\section*{Current share of a p--n guard ring in forward bias}

\subsection*{Statement}

A Schottky contact of area $A_s$ and barrier height $\Phi$ lies on a nondegenerate n-type layer with fully ionised donors of density $N$. The same metal makes ohmic contact to a p$^+$ ring of junction area $A_r$. Both currents are one-dimensional and flow at the same forward bias $V$, without series resistance. The Schottky current $I_s$ is thermionic emission, with Richardson constant $A^*$, over a uniform, bias-independent barrier whose band bending is several $kT/q$ or more. The ring current $I_r$ is hole diffusion alone, at low injection, into an n-region much longer than the diffusion length $L_p$. Then the ratio
\begin{equation}
\rho=\frac{I_r}{I_s}=\frac{A_r}{A_s}\,\frac{q\,v\,n_i^2}{N A^*T^2e^{-q\Phi/kT}},\qquad v=\frac{D_p}{L_p},
\label{ratio}
\end{equation}
and the ring's share $\rho/(1+\rho)$ are independent of bias. Here $q$ is the elementary charge, $D_p$ the hole diffusivity and $n_i$ the intrinsic density.

\subsection*{Problem}

The following readings are made for the exercise. A Ti/4H-SiC diode with an Al-doped ring has $A_s=1$ mm$^2$, $A_r=0.1$ mm$^2$ and $N=10^{16}$ cm$^{-3}$. At $V_s=0.25$ V it carries these currents:
\begin{center}
\begin{tabular}{ccc}
$j$ & $T_j$ (K) & $I_j$ (A)\\ \hline
1 & $400$ & $2.56 \times 10^{-7}$\\
2 & $480$ & $3.51 \times 10^{-5}$\\
3 & $600$ & $0.00546$
\end{tabular}
\end{center}
A separate p--n test diode, doped like the ring and of area $A_p=0.2$ mm$^2$, carries $I_p=3.12 \times 10^{-5}$ A at $V_p=2.3$ V and $T_2$. The logarithm of each current has an independent error of standard deviation $\epsilon=0.02$. Find $\Phi$, $A^*$, $v$ and $\rho(T)$, with their errors.

The model takes $\Phi$, $A^*$, $v$ and the gap $E_g$ as independent of temperature, and
\begin{equation}
n_i^2=N_cN_v\,e^{-E_g/kT},\qquad N_c,\,N_v\propto T^{3/2}.
\label{ni}
\end{equation}
The gap is $E_g=3.26$ eV (compiled value, Deguchi 2016, temperature not stated), with an assumed independent error $\sigma_E=0.03$ eV. The assumed effective densities of states at $T_0=300$ K are $N_c=2 \times 10^{19}$ cm$^{-3}$ and $N_v=3 \times 10^{19}$ cm$^{-3}$. All other inputs count as error-free, and the results are the model's.

\subsection*{Solution}

Write $x=1/kT$, let a bar denote the mean over the three readings, and put $S=\sum_j(x_j-\bar x)^2$. The $x_j$ are equally spaced, so $\bar x=x_2$. With the reference value $B=1$ A\,cm$^{-2}$K$^{-2}$, define
\begin{equation}
y_j=\ln\frac{I_j}{A_sBT_j^2\,(e^{qV_sx_j}-1)}.
\end{equation}
The parameters are
\begin{equation}
q\Phi=-\frac1S\sum_j(x_j-\bar x)\,y_j,\qquad
\ln\frac{A^*}{B}=\bar y+q\Phi\bar x,\qquad
v=\frac{NI_p}{qA_p\,n_i^2(T_2)\,(e^{qV_p\bar x}-1)},
\label{par}
\end{equation}
and the ratio is
\begin{equation}
\rho(T)=\rho_2\,\frac{T}{T_2}\,e^{-(E_g-q\Phi)(x-\bar x)},\qquad
\rho_2=\frac{A_rI_p\,e^{-\bar y}}{A_sA_pBT_2^2\,(e^{qV_p\bar x}-1)}.
\label{rhoT}
\end{equation}
The variances are
\begin{equation}
\sigma_\Phi^2=\frac{\epsilon^2}{q^2S},\qquad
\sigma_{\ln A^*}^2=\epsilon^2\Big(\frac13+\frac{\bar x^2}{S}\Big),\qquad
\sigma_{\ln v}^2=\epsilon^2+\bar x^2\sigma_E^2,
\label{varpar}
\end{equation}
\begin{equation}
\sigma_{\ln\rho}^2=\frac43\,\epsilon^2+(x-\bar x)^2\Big(\frac{\epsilon^2}{S}+\sigma_E^2\Big).
\label{varrho}
\end{equation}
The readings give $\Phi=(1.198\pm0.003)$ V, $A^*=138$ A\,cm$^{-2}$K$^{-2}$ with $\sigma_{\ln A^*}=0.072$, and $v=4800$ cm/s with $\sigma_{\ln v}=0.73$. The ratio follows:
\begin{center}
\begin{tabular}{ccc}
$T$ (K) & $\rho$ & $\sigma_{\ln\rho}$\\ \hline
$300$ & $8.3 \times 10^{-36}$ & $0.44$\\
$480$ & $1.31 \times 10^{-22}$ & $0.023$\\
$600$ & $3.5 \times 10^{-18}$ & $0.15$
\end{tabular}
\end{center}
At $T_2$ the logarithmic error of $\rho$ is less than a tenth of that of $v$, because $E_g$ cancels from $\rho_2$. The densities $N$, $N_c$ and $N_v$ cancel from \eqref{rhoT} at every temperature.

The logarithmic error $\sigma_{\ln\rho}$ from \eqref{varrho} is plotted against temperature for $\epsilon=0.02$, once with the gap error $\sigma_E=0.03$ eV and once with the current errors alone. The curves touch at their common minimum of $0.023$ at $T_2=480$ K, where the gap drops out. Far from $T_2$ the gap error dominates, but over the range shown $\sigma_{\ln\rho}$ stays below $\sigma_{\ln v}=0.73$.

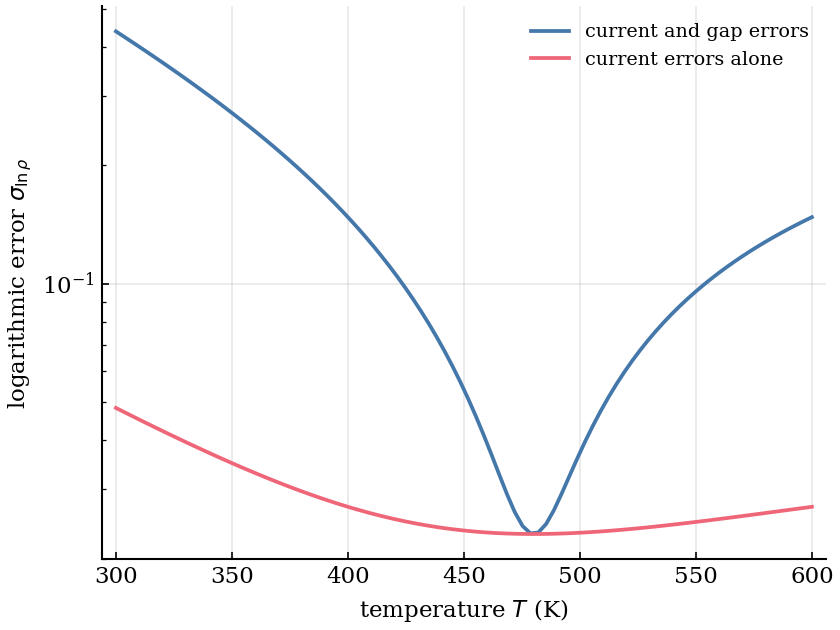

\subsection*{Proof}

\emph{Ratio.} At distance $z$ from the edge of the ring's depletion layer, the excess hole density obeys $D_p\,\Delta p''=\Delta p/\tau$, with lifetime $\tau$ and $L_p=\sqrt{D_p\tau}$. The junction law fixes $\Delta p(0)$, and the decaying solution is
\begin{equation}
\Delta p=\frac{n_i^2}{N}\,(e^{qVx}-1)\,e^{-z/L_p}.
\end{equation}
The diffusion current $-qA_rD_p\,\Delta p'(0)$ and the thermionic current are
\begin{equation}
I_r=A_r\frac{qvn_i^2}{N}\,(e^{qVx}-1),\qquad
I_s=A_sA^*T^2e^{-q\Phi x}\,(e^{qVx}-1).
\label{cur}
\end{equation}
The bias factor cancels on division, which gives \eqref{ratio}.

\emph{Inversion.} The first law in \eqref{cur}, with $A_p$ for $A_r$, gives $v$; the data do not separate $D_p$ from $L_p$. With this $v$ the ring carries at most $3.5 \times 10^{-18}$ of any reading $I_j$, far below $\epsilon$, so we set $I_j=I_s$. The second law then reads $y=\ln(A^*/B)-q\Phi x$. Minimising the sum of squared residuals gives the first two formulas of \eqref{par}, with $\chi^2=0.98$ for one degree of freedom. Inserting \eqref{par} and \eqref{ni} into \eqref{ratio} gives \eqref{rhoT}.

The inferred values meet the premises on injection and band bending. The test diode has $\Delta p(0)/N=0.0020$. The Schottky band bending $\Phi-V_s-(kT/q)\ln(N_c/N)$ is smallest at $T_3$, where it is $9.7\,kT/q$.

\emph{Errors.} Each $y_j$ has variance $\epsilon^2$, so $\bar y$ has variance $\epsilon^2/3$ and $q\Phi$ has variance $\epsilon^2/S$. The two are uncorrelated, since $\sum_j(x_j-\bar x)=0$. Equations \eqref{par} and \eqref{rhoT} give the linear relations
\begin{equation}
\begin{aligned}
\delta\ln A^*&=\delta\bar y+\bar x\,q\,\delta\Phi,\\
\delta\ln v&=\delta\ln I_p+\bar x\,\delta E_g,\\
\delta\ln\rho&=\delta\ln I_p-\delta\bar y+(x-\bar x)(q\,\delta\Phi-\delta E_g).
\end{aligned}
\end{equation}
The errors on each right-hand side are uncorrelated, and adding their variances proves \eqref{varpar} and \eqref{varrho}. The first line also shows that $\ln A^*$ and $q\Phi$ have covariance $\bar x\epsilon^2/S$. Omitting it would raise $\sigma_{\ln\rho}$ at $T_2$ from $0.023$ to $0.10$.

Finally, let both biases be recorded too high by $\delta V$, in the limit $e^{qVx}\gg1$. Then $y_j$ falls by $qx_j\,\delta V$ and $\ln v$ by $q\bar x\,\delta V$. The inferred $\Phi$ rises by $\delta V$, while $A^*$ and $\rho_2$ are unchanged.